# Decay rate of a metastable well from the imaginary part of its energy

**Result.** For a particle in the ground state of a metastable well,

$$\Gamma=-\frac{2}{\hbar}\,\mathrm{Im}\,E=\sqrt{\frac{B}{2\pi\hbar}}\;\left|\frac{\det{}'L}{\det L_0}\right|^{-1/2}\exp(-B/\hbar),$$

where $B$ is the action of the bounce, $L$ and $L_0$ are the fluctuation operators about the bounce and about the well bottom, and the prime removes the zero eigenvalue. For a cubic well with small-oscillation frequency $\omega$ and barrier height $V_b$,

$$\Gamma=\frac{\omega}{2\pi}\sqrt{\frac{864\,\pi V_b}{\hbar\omega}}\;\exp\!\left(-\frac{36V_b}{5\hbar\omega}\right).$$

## 1. Premises and conventions

1. One coordinate $x$ with mass $m$ moves in $V(x)$ without dissipation, at zero temperature.
2. The well bottom is at $x=0$, with $V(0)=0$ and $V''(0)=m\omega^2$. To the right, $V$ rises to $V_b$, returns to zero at $x_0$ with $V'(x_0)<0$, and is negative beyond.
3. $B\gg\hbar$. The imaginary part of $E$ is computed to first order in $\exp(-B/\hbar)$, with its prefactor to leading order in $\hbar$.
4. The energy of the metastable state is the analytic continuation, in a parameter of $V$, of a ground-state energy whose path integral converges. Of the two complex-conjugate branches we take the one with $\mathrm{Im}\,E<0$.

A state with complex energy evolves as $\exp(-iEt/\hbar)$. Its squared modulus is proportional to $\exp(2\,\mathrm{Im}E\,t/\hbar)$. Setting this equal to $\exp(-\Gamma t)$ gives $\Gamma=-2\,\mathrm{Im}E/\hbar$.

## 2. Energy from the imaginary-time amplitude

Let $\tau$ be imaginary time, running from $-T/2$ to $T/2$. The amplitude to start and end at the well bottom is

$$G(T)=\langle 0|e^{-HT/\hbar}|0\rangle=\int\!\mathcal Dx\;e^{-S[x]/\hbar},\qquad S=\int d\tau\left[\tfrac12 m\dot x^2+V(x)\right].$$

For large $T$ the lowest state dominates, so $G\to Z\,e^{-ET/\hbar}$ with $Z$ independent of $T$. Write $E=E_0+\delta E$ and $Z=Z_0+\delta Z$, where the small parts are of first order in $\exp(-B/\hbar)$. Then

$$\frac{\delta G}{G_0}=\frac{\delta Z}{Z_0}-\frac{T\,\delta E}{\hbar}.\tag{1}$$

The part of $\delta G/G_0$ that grows linearly with $T$ therefore gives $\delta E$.

The path $x=0$ supplies $G_0$. Its fluctuations are those of a harmonic oscillator, and the large-$T$ limit of the oscillator kernel is $G_0=\sqrt{m\omega/\pi\hbar}\;e^{-\omega T/2}$. Hence $E_0=\hbar\omega/2$ at this order, which is real. The imaginary part must come from another stationary path.

## 3. The bounce

A stationary path obeys $m\ddot x=V'(x)$, which is motion in the inverted potential $-V$. Multiplying by $\dot x$ and integrating shows that $\tfrac12m\dot x^2-V$ is constant. For $T\to\infty$, a path that leaves $x=0$ and returns there has zero for this constant. It moves out to $x_0$, turns, and comes back. This is the bounce $x_B(\tau)$.

Since $V(x_B)=\tfrac12m\dot x_B^2$, its action is

$$B=\int m\dot x_B^2\,d\tau=2\int_0^{x_0}\sqrt{2mV(x)}\,dx.\tag{2}$$

The factor 2 counts the way out and the way back.

## 4. Fluctuations about the bounce

Write $x=x_B+\sum_n c_n y_n(\tau)$ with $\int y_ny_k\,d\tau=\delta_{nk}$, where the $y_n$ are eigenfunctions of

$$L=-\frac{d^2}{d\tau^2}+\frac{V''(x_B)}{m},\qquad Ly_n=\lambda_ny_n.$$

To second order, $S=B+\tfrac12m\sum_n\lambda_nc_n^2$. We write the measure as $\mathcal Dx=\mathcal N\prod_n\sqrt{m/2\pi\hbar}\;dc_n$, so that each positive mode contributes

$$\int_{-\infty}^{\infty}\!dc\,\sqrt{\frac{m}{2\pi\hbar}}\;e^{-m\lambda c^2/2\hbar}=\lambda^{-1/2}.$$

About $x=0$ the operator is $L_0=-d^2/d\tau^2+\omega^2$, and $G_0=\mathcal N(\det L_0)^{-1/2}$. The constant $\mathcal N$ is the same in both cases, because a shift of the path and a change of orthonormal basis have unit Jacobian. It cancels in $\delta G/G_0$.

**Zero mode.** Differentiating $m\ddot x_B=V'(x_B)$ with respect to $\tau$ gives $L\dot x_B=0$. By (2), $\int\dot x_B^2d\tau=B/m$, so the normalised mode is $y_1=\sqrt{m/B}\;\dot x_B$. Moving the centre of the bounce by $d\tau_0$ changes the path by $\dot x_B\,d\tau_0$ up to a sign, so $|dc_1|=\sqrt{B/m}\,d\tau_0$. The centre can lie anywhere in an interval of length $T$, up to end corrections that do not grow with $T$. Hence

$$\int dc_1\sqrt{\frac{m}{2\pi\hbar}}=T\sqrt{\frac{B}{2\pi\hbar}}.\tag{3}$$

**Negative mode.** The velocity $\dot x_B$ vanishes once at finite $\tau$, at the turning point. By the Sturm oscillation theorem, an eigenfunction with one node has exactly one eigenfunction below it. So there is one negative eigenvalue $\lambda_0<0$. Its integrand $\exp(+m|\lambda_0|c_0^2/2\hbar)$ grows, and the integral over real $c_0$ diverges. Premise 4 gives it a meaning.

## 5. Why half a Gaussian

A single integral shows what the continuation does. With $g>0$, let

$$J(\kappa)=\int\frac{dz}{\sqrt{2\pi g}}\;e^{-S_\kappa(z)/g},\qquad S_\kappa(z)=\frac{z^2}{2}-\frac{\kappa z^3}{3}.$$

For $\kappa=i$ the cubic term is a pure phase on the real axis, and the integral converges. Now let $\kappa=e^{i\theta}$ and lower $\theta$ from $\pi/2$ to $0$.

- **Left end.** On the negative real axis $\mathrm{Re}(\kappa z^3)=-|z|^3\cos\theta\le0$, so this end can stay where it is.
- **Right end.** We turn it to the direction $\arg z=(\pi-\theta)/3$. There $\kappa z^3=-|z|^3$, and the integral converges throughout. At $\theta=0$ this end points along $\arg z=\pi/3$, in the upper half-plane.

At $\kappa=1$ the function $S_1$ is stationary at $z=0$, the analogue of the path at rest, and at $z=1$, the analogue of the bounce. There $S_1(1)=1/6$ and $S_1''(1)=-1$. By Cauchy's theorem the contour may follow the real axis up to $z=1$ and then turn upward along $z=1+iy$. On the second piece

$$S_1(1+iy)=\frac16+\frac{y^2}{2}+\frac{iy^3}{3}.$$

The real piece has no imaginary part. With $dz=i\,dy$ and $y=\sqrt g\,u$,

$$\mathrm{Im}\,J(1)=e^{-1/(6g)}\int_0^\infty\frac{du}{\sqrt{2\pi}}\;e^{-u^2/2}\cos\!\left(\frac{\sqrt g\,u^3}{3}\right).\tag{4}$$

As $g\to0$ the cosine tends to 1 and the integral tends to $1/2$. The factor is $1/2$ because the contour covers one half of the vertical line through the saddle.

We apply the same continuation to $c_0$. Choose the sign of $y_0$ so that increasing $c_0$ leads away from the path at rest. The contour runs along real $c_0$ up to the bounce at $c_0=0$, then turns to $c_0=iy$ with $y>0$. The imaginary part of the integral is

$$\int_0^\infty dy\,\sqrt{\frac{m}{2\pi\hbar}}\;e^{-m|\lambda_0|y^2/2\hbar}=\frac{1}{2\sqrt{|\lambda_0|}}.\tag{5}$$

Starting from $\kappa=-i$ instead would give the complex conjugate.

## 6. The rate

Multiply (3), (5), the factors $\lambda_n^{-1/2}$ of the positive modes and $e^{-B/\hbar}$, then divide by $G_0$:

$$\mathrm{Im}\,\frac{\delta G}{G_0}=\frac T2\sqrt{\frac{B}{2\pi\hbar}}\left|\frac{\det{}'L}{\det L_0}\right|^{-1/2}e^{-B/\hbar}.$$

This is linear in $T$. Comparison with (1) gives

$$\mathrm{Im}\,E=-\frac\hbar2\sqrt{\frac{B}{2\pi\hbar}}\left|\frac{\det{}'L}{\det L_0}\right|^{-1/2}e^{-B/\hbar}.$$

The sign is negative, so this is the decaying branch of premise 4. Multiplying by $-2/\hbar$ yields

$$\boxed{\;\Gamma=\sqrt{\frac{B}{2\pi\hbar}}\left|\frac{\det{}'L}{\det L_0}\right|^{-1/2}e^{-B/\hbar}\;}\tag{6}$$

*Unit check:* one eigenvalue, with unit s$^{-2}$, is missing from the numerator. The determinant ratio therefore has unit s$^2$, and its power $-1/2$ has unit s$^{-1}$.

## 7. The cubic well

Take

$$V(x)=\tfrac12m\omega^2x^2\left(1-\frac{x}{x_0}\right).$$

Its maximum lies at $x=2x_0/3$, with height $V_b=\tfrac{2}{27}m\omega^2x_0^2$.

**Action.** Substituting $v=\sqrt{1-x/x_0}$ in (2),

$$B=2m\omega\int_0^{x_0}x\sqrt{1-\frac{x}{x_0}}\,dx=4m\omega x_0^2\int_0^1(1-v^2)v^2\,dv=\frac{8}{15}m\omega x_0^2=\frac{36V_b}{5\omega}.\tag{7}$$

The last step uses $m\omega x_0^2=27V_b/(2\omega)$.

**Bounce.** The condition $\dot x^2=\omega^2x^2(1-x/x_0)$ is solved by $x_B=x_0\,\mathrm{sech}^2u$ with $u=\omega\tau/2$, because then $\dot x_B=-\omega x_B\tanh u$. Since $V''/m=\omega^2(1-3x/x_0)$,

$$L=\frac{\omega^2}{4}\left[-\frac{d^2}{du^2}+4-12\,\mathrm{sech}^2u\right],\qquad L_0=\frac{\omega^2}{4}\left[-\frac{d^2}{du^2}+4\right].$$

**Determinant.** Replace the 4 in both brackets by $z^2$ and call the ratio of the determinants $D(z)$. The Gel'fand–Yaglom theorem, for a potential that vanishes at both ends and $z>0$, states that

$$D(z)=\lim_{u\to\infty}f(u)\,e^{-zu},$$

where $f$ solves $-f''-12\,\mathrm{sech}^2u\,f=-z^2f$ and behaves as $e^{zu}$ for $u\to-\infty$.

To build $f$, define

$$H_l=-\frac{d^2}{du^2}-l(l+1)\,\mathrm{sech}^2u,\qquad A_l=\frac{d}{du}-l\tanh u .$$

Direct multiplication gives $A_lA_l^\dagger=H_l+l^2$ and $A_l^\dagger A_l=H_{l-1}+l^2$. Therefore $A_lH_{l-1}=H_lA_l$, and $A_l$ turns a solution for $l-1$ into a solution for $l$ with the same $z$. Starting from $e^{zu}$, which solves the case $l=0$, the function $A_3A_2A_1e^{zu}$ solves the case $l=3$, which is the one needed.

At $u\to-\infty$, where $\tanh u\to-1$, each $A_l$ multiplies $e^{zu}$ by $z+l$. At $u\to+\infty$ it multiplies by $z-l$. Dividing by the left-hand amplitude to normalise $f$,

$$D(z)=\frac{(z-1)(z-2)(z-3)}{(z+1)(z+2)(z+3)}.\tag{8}$$

This vanishes at $z=2$, as the zero mode requires. Changing 4 to $z^2$ adds $\varepsilon=\tfrac{\omega^2}{4}(z^2-4)$ to every eigenvalue of $L$, so the zero eigenvalue becomes $\varepsilon$. Dividing it out and letting $z\to2$,

$$\frac{\det{}'L}{\det L_0}=\frac{4}{\omega^2}\lim_{z\to2}\frac{D(z)}{z^2-4}=-\frac{4}{240\,\omega^2}=-\frac{1}{60\,\omega^2}.\tag{9}$$

The minus sign reflects the single negative mode. For this well that mode is $\mathrm{sech}^3u$, with $\lambda_0=-5\omega^2/4$.

**Rate.** Inserting (7) and (9) in (6),

$$\Gamma=\omega\sqrt{\frac{60}{2\pi}\cdot\frac{36V_b}{5\hbar\omega}}\;e^{-B/\hbar}
=\frac{\omega}{2\pi}\sqrt{\frac{864\,\pi V_b}{\hbar\omega}}\;\exp\!\left(-\frac{36V_b}{5\hbar\omega}\right).\tag{10}$$

## 8. Illustration: a model YBa₂Cu₃O₇ grain-boundary junction

The coordinate that tunnels is now the phase difference $\varphi$ across the junction. The model assumes a current-phase relation $I=I_c\sin\varphi$, a capacitance $C$, a fixed bias current $sI_c$ with $0<s<1$, and no dissipation.

**Mapping to a particle.** With elementary charge $e$, the voltage is $(\hbar/2e)\dot\varphi$. Current balance, multiplied by $\hbar/2e$, reads

$$M\ddot\varphi=-U'(\varphi),\qquad M=C\left(\frac{\hbar}{2e}\right)^2,\qquad U=-E_J(\cos\varphi+s\varphi),\qquad E_J=\frac{\hbar I_c}{2e}.$$

Here dots denote real time. The well bottom $\varphi_0$ satisfies $\sin\varphi_0=s$ and $\cos\varphi_0=\sqrt{1-s^2}$. There $U''=E_J\sqrt{1-s^2}$ and $U'''=-E_Js$. The model keeps terms up to third order in $q=\varphi-\varphi_0$:

$$U-U(\varphi_0)\to\tfrac12M\omega^2q^2\left(1-\frac{q}{q_0}\right),\qquad M\omega^2=E_J\sqrt{1-s^2},\qquad q_0=\frac{3\sqrt{1-s^2}}{s}.$$

This is the cubic well of Section 7 with $m\to M$ and $x_0\to q_0$, so

$$V_b=\frac{2}{27}M\omega^2q_0^2=\frac{2E_J}{3s^2}(1-s^2)^{3/2}.$$

**Numbers.** The assumed parameters are $I_c$ = 0.05 mA, $C$ = 2 pF and $s$ = 0.99. The formulas then give:

| Quantity | Value |
|---|---|
| $\omega$ | 1.04 × 10¹¹ s⁻¹ |
| $\hbar\omega$ | 0.0681 meV |
| $V_b$ | 0.196 meV |
| $B/\hbar=36V_b/(5\hbar\omega)$ | 20.7 |
| prefactor of the exponential in (10) | 1.46 × 10¹² s⁻¹ |
| $\Gamma$ | 1460 s⁻¹ |

The exponent $B/\hbar$ exceeds 10, in line with premise 3, and $\hbar\omega/2$ lies below the barrier top. The corresponding imaginary part of the energy is $\mathrm{Im}\,E=-\hbar\Gamma/2$ = −4.79 × 10⁻¹⁰ meV. The model junction leaves its zero-voltage well with a mean lifetime $1/\Gamma$ of 0.687 ms.

The decay rate climbs by many orders of magnitude over a narrow range of bias current, and doubling the capacitance lowers it most at the low-bias end. The curves show $\Gamma$ from (10) against $s$ for $C$ = 2 pF and 4.00 pF, with $I_c$ held at 0.05 mA.

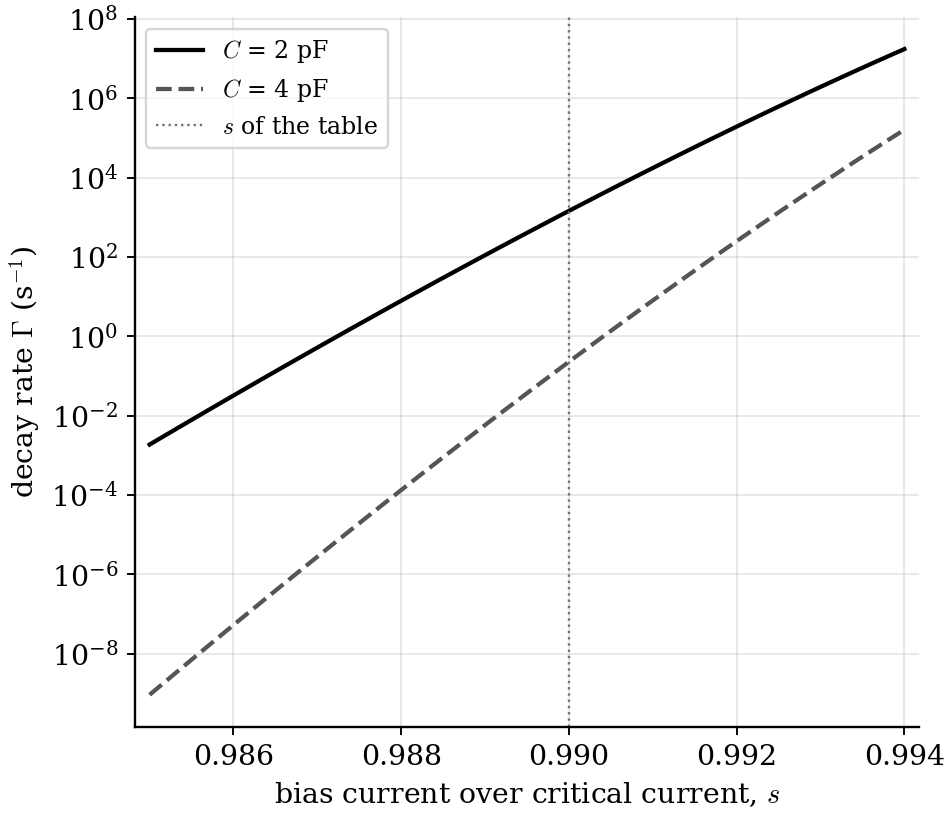

